\section{Generating function of the Wigner matrix $d^{\,j}$ and its values at $\pi/2$}

\subsection{Premises and conventions}

Angular momenta are measured in units of $\hbar$. The number $j$ is a non-negative integer or half-integer, and the indices $m$ and $m'$ run from $-j$ to $j$ in unit steps, so that $j\pm m$, $j\pm m'$ and $m'-m$ are integers. An integer $j$ is written $l$. The orthonormal states $|jm\rangle$ carry the Condon--Shortley phases: with $J_\pm=J_x\pm iJ_y$,
\begin{equation}
J_z|jm\rangle=m|jm\rangle,\qquad
J_\pm|jm\rangle=\sqrt{(j\mp m)(j\pm m+1)}\;|j,m\pm1\rangle .
\label{eq:ladder}
\end{equation}
Rotations are active and right-handed. The rotation through a real angle $\beta$ about the $y$ axis is represented by $\exp(-i\beta J_y)$, and the reduced Wigner matrix is defined by
\begin{equation}
e^{-i\beta J_y}|jm\rangle=\sum_{m'}d^{\,j}_{m'm}(\beta)\,|jm'\rangle .
\label{eq:def}
\end{equation}
The first index labels the row and the second the column. Throughout, $c=\cos(\beta/2)$ and $s=\sin(\beta/2)$.

Since $J_y=(J_+-J_-)/2i$, the rotation operator can be written as
\begin{equation}
e^{-i\beta J_y}=e^{\beta K},\qquad K=\tfrac12\,(J_--J_+).
\label{eq:K}
\end{equation}
By Eq.~\eqref{eq:ladder} the matrix of $J_+$ is real and the matrix of $J_-$ is its transpose. Hence $K$ is real and antisymmetric, and its exponential is real and orthogonal:
\begin{equation}
d^{\,j}_{m'm}(-\beta)=d^{\,j}_{mm'}(\beta),\qquad
\sum_{m'}\bigl[d^{\,j}_{m'm}(\beta)\bigr]^2=1 .
\label{eq:orth}
\end{equation}

\subsection{Realisation on polynomials}

The homogeneous polynomials of degree $2j$ in two variables $u$ and $v$ form a vector space of dimension $2j+1$. A basis is
\begin{equation}
f_m(u,v)=\frac{u^{j+m}\,v^{j-m}}{\sqrt{(j+m)!\,(j-m)!}} .
\label{eq:basis}
\end{equation}
The differential operators
\begin{equation}
J_+=u\,\partial_v,\qquad J_-=v\,\partial_u,\qquad
J_z=\tfrac12\,(u\,\partial_u-v\,\partial_v)
\label{eq:ops}
\end{equation}
preserve the degree and therefore act within this space. The operator $u\,\partial_u$ multiplies $f_m$ by $j+m$, and $v\,\partial_v$ multiplies it by $j-m$, so that $J_zf_m=mf_m$. For the raising operator and $m<j$,
\begin{equation}
u\,\partial_v f_m
=\frac{(j-m)\,u^{j+m+1}v^{j-m-1}}{\sqrt{(j+m)!\,(j-m)!}}
=\sqrt{(j-m)(j+m+1)}\;f_{m+1},
\label{eq:raise}
\end{equation}
where the last step uses $(j+m+1)!=(j+m+1)\,(j+m)!$ and $(j-m)!=(j-m)\,(j-m-1)!$. For $m=j$ the result is zero, because $f_j$ does not contain $v$. Exchanging $u$ and $v$ turns $f_m$ into $f_{-m}$ and $J_+$ into $J_-$, so Eq.~\eqref{eq:raise} also gives
\begin{equation}
v\,\partial_u f_m=\sqrt{(j+m)(j-m+1)}\;f_{m-1},
\end{equation}
with the result zero for $m=-j$.

The operators \eqref{eq:ops} thus have, in the basis \eqref{eq:basis}, the matrices prescribed by Eq.~\eqref{eq:ladder}, signs included. The same then holds for their linear combinations, for powers of these and for the exponential series. Equations~\eqref{eq:def} and \eqref{eq:K} become
\begin{equation}
e^{\beta K}f_m=\sum_{m'}d^{\,j}_{m'm}(\beta)\,f_{m'},\qquad
K=\tfrac12\,(v\,\partial_u-u\,\partial_v).
\label{eq:polydef}
\end{equation}

\subsection{The generating function}

To evaluate the left side of Eq.~\eqref{eq:polydef}, introduce the linear forms
\begin{equation}
\tilde u=cu+sv,\qquad \tilde v=-su+cv .
\end{equation}
Differentiation with respect to $\beta$, with $dc/d\beta=-s/2$ and $ds/d\beta=c/2$, and application of $K$ give the same results:
\begin{equation}
\partial_\beta\tilde u=K\tilde u=\tfrac12\,\tilde v,\qquad
\partial_\beta\tilde v=K\tilde v=-\tfrac12\,\tilde u .
\label{eq:linear}
\end{equation}
Now let $F(\beta;u,v)=f_m(\tilde u,\tilde v)$. For each $\beta$ this is a homogeneous polynomial of degree $2j$ in $u$ and $v$. Both $\partial_\beta$ and $K$ are first-order differential operators without a multiplicative term, so both obey the chain rule, and Eq.~\eqref{eq:linear} yields
\begin{equation}
\partial_\beta F
=\frac{\tilde v}{2}\,\frac{\partial f_m(\tilde u,\tilde v)}{\partial\tilde u}
-\frac{\tilde u}{2}\,\frac{\partial f_m(\tilde u,\tilde v)}{\partial\tilde v}
=KF .
\label{eq:ode}
\end{equation}
At $\beta=0$ one has $\tilde u=u$ and $\tilde v=v$, so that $F=f_m(u,v)$. Equation~\eqref{eq:ode} is a system of $2j+1$ linear differential equations with constant coefficients for the components of $F$. By the uniqueness theorem for such systems, its solution with this initial value is $F=e^{\beta K}f_m$. Inserting this in Eq.~\eqref{eq:polydef} gives the generating function
\begin{equation}
\frac{(cu+sv)^{j+m}\,(-su+cv)^{j-m}}{\sqrt{(j+m)!\,(j-m)!}}
=\sum_{m'=-j}^{j}d^{\,j}_{m'm}(\beta)\,
\frac{u^{j+m'}\,v^{j-m'}}{\sqrt{(j+m')!\,(j-m')!}} .
\label{eq:gen}
\end{equation}
Under the conventions \eqref{eq:ladder} and \eqref{eq:def} it holds for every integer or half-integer $j\ge0$ and every real $\beta$, as an identity between polynomials in $u$ and $v$. One product of two binomial powers generates the whole column $m$ of the matrix.

For $j=1/2$ the left side is $cu+sv$ when $m=1/2$ and $-su+cv$ when $m=-1/2$. With rows and columns in the order $1/2$, $-1/2$, the coefficients are
\begin{equation}
d^{1/2}(\beta)=\begin{pmatrix}c&-s\\ s&c\end{pmatrix}.
\end{equation}

\subsection{Coefficients at a general angle}

Expand both powers in Eq.~\eqref{eq:gen} by the binomial theorem. Take $p$ factors $sv$ from the first and $k$ factors $-su$ from the second. The resulting term of the numerator is
\begin{equation}
(-1)^k\binom{j+m}{p}\binom{j-m}{k}\,
c^{\,2j-p-k}\,s^{\,p+k}\,u^{j+m-p+k}\,v^{j-m+p-k} .
\end{equation}
It contributes to row $m'$ when $k=p+m'-m$. Since the monomials are linearly independent, their coefficients on the two sides of Eq.~\eqref{eq:gen} are equal, and
\begin{multline}
d^{\,j}_{m'm}(\beta)=\sqrt{(j+m)!\,(j-m)!\,(j+m')!\,(j-m')!}\\
\times\sum_p\frac{(-1)^{p+m'-m}\;c^{\,2j+m-m'-2p}\;s^{\,2p+m'-m}}
{p!\,(j+m-p)!\,(j-m'-p)!\,(p+m'-m)!} .
\label{eq:sum}
\end{multline}
The integer $p$ runs from $\max(0,m-m')$ to $\min(j+m,j-m')$, the range in which no factorial has a negative argument. Three cases needed below, written with $2cs=\sin\beta$ and $c^2-s^2=\cos\beta$, are
\begin{align}
d^{\,2}_{00}(\beta)&=c^4-4c^2s^2+s^4=\tfrac12\,(3\cos^2\beta-1),
\label{eq:d2}\\
d^{\,3}_{\pm3,0}(\beta)&=\mp\sqrt{20}\,c^3s^3=\mp\frac{\sqrt5}{4}\,\sin^3\beta .
\label{eq:d3}
\end{align}

A symmetry follows from replacing $u$ by $-u$ in Eq.~\eqref{eq:gen}. The left side becomes $(-1)^{j+m}$ times the left side at the angle $-\beta$, while the term $m'$ on the right acquires the factor $(-1)^{j+m'}$. Comparison of coefficients, together with Eq.~\eqref{eq:orth}, gives
\begin{equation}
d^{\,j}_{mm'}(\beta)=d^{\,j}_{m'm}(-\beta)=(-1)^{m'-m}\,d^{\,j}_{m'm}(\beta).
\label{eq:transpose}
\end{equation}

\subsection{Values at $\beta=\pi/2$}

Write $\Delta^j_{m'm}=d^{\,j}_{m'm}(\pi/2)$. At this angle $c=s=1/\sqrt2$, and the $2j$ linear factors in Eq.~\eqref{eq:gen} supply the common factor $2^{-j}$:
\begin{equation}
\frac{(u+v)^{j+m}\,(v-u)^{j-m}}{2^j\sqrt{(j+m)!\,(j-m)!}}
=\sum_{m'}\Delta^j_{m'm}\,f_{m'}(u,v).
\label{eq:genhalf}
\end{equation}
Taking $k$ factors $-u$ from the second power and $j+m'-k$ factors $u$ from the first gives
\begin{equation}
\Delta^j_{m'm}=\frac1{2^j}\sqrt{\frac{(j+m')!\,(j-m')!}{(j+m)!\,(j-m)!}}\;
\sum_k(-1)^k\binom{j-m}{k}\binom{j+m}{j+m'-k},
\end{equation}
where a binomial coefficient is zero if its lower entry is negative or exceeds its upper entry.

Equation~\eqref{eq:genhalf} has two further symmetries. Exchanging $u$ and $v$ multiplies its left side by $(-1)^{j-m}$ and turns $f_{m'}$ into $f_{-m'}$. Replacing $u$ by $-u$ exchanges the two binomials, which turns column $m$ into column $-m$, and multiplies $f_{m'}$ by $(-1)^{j+m'}$. Therefore
\begin{equation}
\Delta^j_{-m',m}=(-1)^{j-m}\,\Delta^j_{m'm},\qquad
\Delta^j_{m',-m}=(-1)^{j+m'}\,\Delta^j_{m'm}.
\label{eq:sym}
\end{equation}

For integer $j=l$ there is a column with second index zero. In it the two binomials have the same exponent and combine into a difference of squares, $(u+v)(v-u)=v^2-u^2$. With the row index renamed $m$, Eq.~\eqref{eq:genhalf} reads
\begin{equation}
\sum_{m}\Delta^l_{m0}\,\frac{u^{l+m}\,v^{l-m}}{\sqrt{(l+m)!\,(l-m)!}}
=\frac{(v^2-u^2)^l}{2^l\,l!}
=\sum_{k=0}^{l}\frac{(-1)^k\,u^{2k}\,v^{2l-2k}}{2^l\,k!\,(l-k)!} .
\label{eq:squares}
\end{equation}
The right side contains no odd power of $u$, so the coefficients with $l+m$ odd vanish. For $l+m$ even, the single term with $k=(l+m)/2$ and $l-k=(l-m)/2$ contributes. The result is
\begin{equation}
d^{\,l}_{m0}(\pi/2)=
\begin{cases}
\displaystyle
(-1)^{(l+m)/2}\,\frac{\sqrt{(l+m)!\,(l-m)!}}
{2^l\,\bigl(\frac{l+m}{2}\bigr)!\,\bigl(\frac{l-m}{2}\bigr)!},
& l+m\ \text{even},\\[3ex]
0, & l+m\ \text{odd}.
\end{cases}
\label{eq:closed}
\end{equation}
The row with first index zero follows from Eq.~\eqref{eq:transpose} as $\Delta^l_{0m}=(-1)^m\Delta^l_{m0}$.

The normalisation of Eq.~\eqref{eq:closed} can be verified independently. In terms of $k$ the square of a nonzero entry is $4^{-l}$ times a product of two central binomial coefficients, so that
\begin{equation}
\sum_m\bigl(\Delta^l_{m0}\bigr)^2
=\frac1{4^l}\sum_{k=0}^{l}\binom{2k}{k}\binom{2l-2k}{l-k}.
\end{equation}
The binomial series $(1-4x)^{-1/2}=\sum_k\binom{2k}{k}x^k$ converges for $|x|<1/4$. The last sum is the coefficient of $x^l$ in its square $(1-4x)^{-1}$, which is $4^l$. The column therefore has unit norm, as Eq.~\eqref{eq:orth} requires.

\subsection{Multipole sums over a plane}

Let the spherical harmonics $Y_{lm}$ be the orthonormal functions on the unit sphere that obey Eq.~\eqref{eq:ladder} for the orbital angular momentum, with $Y_{l0}(\hat{\mathbf z})=\sqrt{(2l+1)/4\pi}$. Define $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$, so that $C_{l0}(\hat{\mathbf z})=1$. A rotation about the $z$ axis through an arbitrary angle $\alpha$ leaves the pole fixed and multiplies $C_{lm}$ by $e^{-im\alpha}$. Hence $C_{lm}(\hat{\mathbf z})=0$ for $m\neq0$.

The direction $\hat{\mathbf n}$ with polar angles $\theta,\phi$ is obtained from $\hat{\mathbf z}$ by a rotation through $\theta$ about $y$ followed by a rotation through $\phi$ about $z$. An active rotation $\mathcal R$ sends a function $f(\hat{\mathbf n})$ to $f(\mathcal R^{-1}\hat{\mathbf n})$. The value of $C_{lm}$ at $\hat{\mathbf n}=\mathcal R\hat{\mathbf z}$ is thus the value at the pole of the inversely rotated function:
\begin{equation}
C_{lm}(\theta,\phi)
=\bigl(e^{i\theta J_y}e^{i\phi J_z}C_{lm}\bigr)(\hat{\mathbf z})
=e^{im\phi}\,d^{\,l}_{0m}(-\theta)
=e^{im\phi}\,d^{\,l}_{m0}(\theta).
\label{eq:harm}
\end{equation}
The last step uses Eq.~\eqref{eq:orth}. In the equatorial plane, $C_{lm}(\pi/2,\phi)=\Delta^l_{m0}\,e^{im\phi}$.

For $r<R$, the Legendre expansion of the Coulomb kernel and the addition theorem of the spherical harmonics give
\begin{equation}
\frac1{|\mathbf r-\mathbf R|}
=\sum_{l=0}^\infty\frac{r^l}{R^{l+1}}\,P_l(\hat{\mathbf r}\cdot\hat{\mathbf R})
=\sum_{l=0}^\infty\frac{r^l}{R^{l+1}}\sum_{m=-l}^{l}
C^*_{lm}(\hat{\mathbf r})\,C_{lm}(\hat{\mathbf R}).
\label{eq:laplace}
\end{equation}
Consider finitely many point charges $q_i$ in vacuum, lying in the plane $z=0$ at distances $R_i>0$ from the origin and at azimuths $\phi_i$. For $r$ smaller than every $R_i$, their potential in SI units is
\begin{equation}
\Phi(\mathbf r)=\frac1{4\pi\varepsilon_0}\sum_{l,m}r^l\,C^*_{lm}(\hat{\mathbf r})\;
\Delta^l_{m0}\sum_i\frac{q_i\,e^{im\phi_i}}{R_i^{l+1}} .
\label{eq:planar}
\end{equation}
Each coefficient is the product of the closed value \eqref{eq:closed} and a two-dimensional sum. The terms with $l+m$ odd vanish for any arrangement of the charges in the plane.

\subsection{Illustration: a point-charge model of a hexagonal BN sheet}

The sheet is modelled as a flat honeycomb in vacuum, with a point charge $+q$ on each boron site and $-q$ on each nitrogen site. The bond length $b=1.5$~\AA\ and the charge $q=0.5\,e$, where $e$ is the elementary charge, are assumed parameters of the model. The origin is a boron site, whose own charge is left out, and the $x$ axis points to a nitrogen neighbour.

Positions in the plane are written as complex numbers $x+iy=b\xi$, with
\begin{equation}
\xi=n_1+n_2\,\omega=\rho\,e^{i\phi},\qquad
\omega=e^{i\pi/3},\qquad \rho^2=n_1^2+n_1n_2+n_2^2,
\end{equation}
and integers $n_1,n_2$. This triangular lattice splits into three classes according to $t=n_1-n_2$ modulo 3. Class $0$ is the whole lattice multiplied by $1+\omega$, a number of modulus $\sqrt3$, and holds the boron sites. Class $1$ holds the nitrogen sites, and class $2$ the empty centres of the hexagons. The charge at $\xi$ is $q\,\eta(t)$, with $\eta(0)=1$, $\eta(1)=-1$ and $\eta(2)=0$. The sums in Eq.~\eqref{eq:planar} take the dimensionless form
\begin{equation}
\sigma_{lm}=\sum_{\xi\neq0}\frac{\eta(t)\,e^{im\phi}}{\rho^{\,l+1}},\qquad
S_{lm}=\Delta^l_{m0}\,\sigma_{lm},
\label{eq:sigma}
\end{equation}
taken first over a disc centred on the origin.

Because $\omega^2=\omega-1$, multiplication by $\omega$ sends $(n_1,n_2)$ to $(-n_2,n_1+n_2)$ and hence $t$ to $-t$ modulo 3. The rotation $\xi\to\omega^2\xi$ therefore preserves the charges. It multiplies $\sigma_{lm}$ by $e^{2\pi im/3}$, so $\sigma_{lm}$ vanishes unless $m$ is a multiple of 3. Complex conjugation sends $(n_1,n_2)$ to $(n_1+n_2,-n_2)$ and also preserves the classes. Thus $\sigma_{lm}$ is real and even in $m$, and Eq.~\eqref{eq:sym} gives $S_{l,-m}=(-1)^lS_{lm}$. Combined with the parity rule of Eq.~\eqref{eq:closed}, the threefold rule removes all terms with $l=1$. For $2\le l\le6$ it leaves the pairs $(l,m)=(2,0)$, $(3,\pm3)$, $(4,0)$, $(5,\pm3)$, $(6,0)$ and $(6,\pm6)$.

Every nonzero lattice point is, in one way, a point of the wedge $n_1\ge1$, $n_2\ge0$ multiplied by one of the six powers of $\omega$. The wedge has $k$ points with $n_1+n_2=k$, and these satisfy $\rho^2=k^2-n_1n_2\ge3k^2/4$. The sums \eqref{eq:sigma} consequently converge absolutely for $l\ge2$. Since $|P_l|\le1$ and $\rho\ge1$, the terms with $l\ge2$ of Eq.~\eqref{eq:laplace}, summed over the sites, are dominated for $r<b$ by a constant times the convergent series $\sum_{\xi\ne0}\rho^{-3}\sum_l(r/b)^l$. The radius of the disc may then be sent to infinity term by term in the difference $\delta\Phi=\Phi(\mathbf r)-\Phi(0)$, from which $l=0$ drops out:
\begin{equation}
\delta\Phi(\mathbf r)=\Phi_0\sum_{l\ge2}\sum_m S_{lm}
\Bigl(\frac rb\Bigr)^{l}C^*_{lm}(\hat{\mathbf r}),\qquad
\Phi_0=\frac{q}{4\pi\varepsilon_0b},\qquad r<b .
\label{eq:expansion}
\end{equation}

For $m=0$ the sums have a closed form. The zeta function of the triangular lattice factorises for $\nu>1$ as $Z(\nu)=\sum_{\xi\neq0}\rho^{-2\nu}=6\,\zeta(\nu)L(\nu)$. Here $\zeta$ is Riemann's function and
\begin{equation}
L(\nu)=\sum_{n=0}^\infty\Bigl[\frac1{(3n+1)^\nu}-\frac1{(3n+2)^\nu}\Bigr]
=\frac1{\Gamma(\nu)}\int_0^\infty\frac{\tau^{\nu-1}e^{-\tau}\,d\tau}{1+e^{-\tau}+e^{-2\tau}},
\end{equation}
where the integral follows from Euler's integral for each power and a geometric series. Class $0$ contributes $3^{-\nu}Z$ to $Z$. Classes $1$ and $2$, which multiplication by $\omega$ exchanges, contribute $(1-3^{-\nu})Z/2$ each. Subtracting class $1$ from class $0$ gives
\begin{equation}
\sigma_{l0}=3\,\bigl(3^{1-\nu}-1\bigr)\,\zeta(\nu)\,L(\nu),\qquad \nu=\frac{l+1}{2}.
\label{eq:zeta}
\end{equation}

For any multiple $m$ of 3, multiplication by $\omega$ changes $e^{im\phi}$ by the factor $(-1)^m$. The six images of a wedge point therefore combine with the weight $g_m(t)=3[\eta(t)+(-1)^m\eta(-t)]$, and
\begin{equation}
\sigma_{lm}=\sum_{n_1\ge1}\sum_{n_2\ge0}\frac{g_m(t)\cos m\phi}{\rho^{\,l+1}},\qquad
g_m(t)=\begin{cases}6\cos(2\pi t/3),& m\ \text{even},\\
-2\sqrt3\,\sin(2\pi t/3),& m\ \text{odd}.\end{cases}
\label{eq:wedge}
\end{equation}
If the sum is cut to $n_1\le N$ and $n_2\le N-1$, every omitted point has $n_1+n_2>N$. With $|g_m|\le6$, the remainder is at most
\begin{equation}
6\Bigl(\frac2{\sqrt3}\Bigr)^{l+1}\sum_{k>N}k^{-l}
<\frac{6}{l-1}\Bigl(\frac2{\sqrt3}\Bigr)^{l+1}N^{1-l}.
\end{equation}
For $N=40$ the right side is 0.0033 at $l=3$ and is smaller at $l=5$ and $l=6$. Table~\ref{tab:sums} lists the results.

\begin{table}[ht]
\centering
\caption{Rotation coefficients from Eq.~\eqref{eq:closed} and lattice sums at a boron site of the point-charge model. The sums with $m=0$ are from Eq.~\eqref{eq:zeta}, the others from Eq.~\eqref{eq:wedge} with $N=40$.}
\label{tab:sums}
\begin{tabular}{ccrrr}
\hline
$l$ & $m$ & $d^{\,l}_{m0}(\pi/2)$ & $\sigma_{lm}$ & $S_{lm}$\\
\hline
2 & 0 & $-0.5000$ & $-2.33$ & $1.17$\\
3 & 3 & $-0.5590$ & $-2.87$ & $1.60$\\
4 & 0 & $0.3750$ & $-2.73$ & $-1.02$\\
5 & 3 & $0.3698$ & $-2.96$ & $-1.09$\\
6 & 0 & $-0.3125$ & $-2.90$ & $0.91$\\
6 & 6 & $0.4750$ & $-3.15$ & $-1.49$\\
\hline
\end{tabular}
\end{table}

The two lowest orders can be put in Cartesian form. Equations~\eqref{eq:d2}, \eqref{eq:d3} and \eqref{eq:harm} give $r^2C_{20}=(2z^2-x^2-y^2)/2$ and $r^3C_{3,\pm3}=\mp(\sqrt5/4)(x\pm iy)^3$. Equation~\eqref{eq:closed} gives $\Delta^2_{00}=-1/2$ and $\Delta^3_{\pm3,0}=\mp\sqrt5/4$. The terms $m=\pm3$ of Eq.~\eqref{eq:expansion} are complex conjugates and add to twice their real part, so that
\begin{gather}
\delta\Phi=\frac G4\,(2z^2-x^2-y^2)+H\,(x^3-3xy^2)+O(r^4),\\
G=-\sigma_{20}\,\frac{\Phi_0}{b^2},\qquad
H=\frac58\,\sigma_{33}\,\frac{\Phi_0}{b^3}.
\end{gather}
With the assumed charge and bond length, $\Phi_0=4.80$~V. At a boron site of the model, the second derivative of the potential along the normal to the sheet is $G=4.97$~V/\AA$^2$, and the coefficient of the threefold term is $H=-2.55$~V/\AA$^3$.

The expansion \eqref{eq:expansion}, cut after $l=2$, $3$ and $6$, is compared in the figure with the direct Coulomb sum over the six images of the wedge cut at $N=4$, along the $x$ axis and for $b=1.5$~\AA\ and $q=0.5\,e$. The term $l=2$ is even in $x$, and the threefold term is the first to distinguish the nitrogen neighbour at $x=b$ from the empty hexagon centre at $x=-b$. The series up to $l=6$ follows the direct sum closely for $|x|$ up to about $b/2$, and departs from it most on the approach to the nitrogen charge.

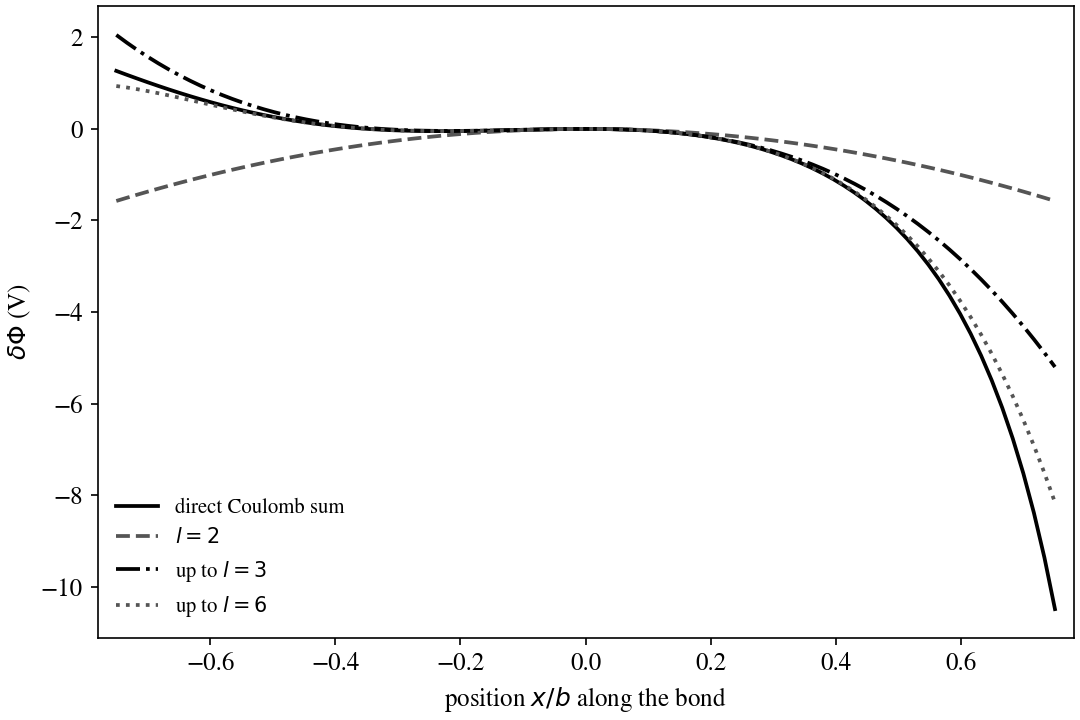

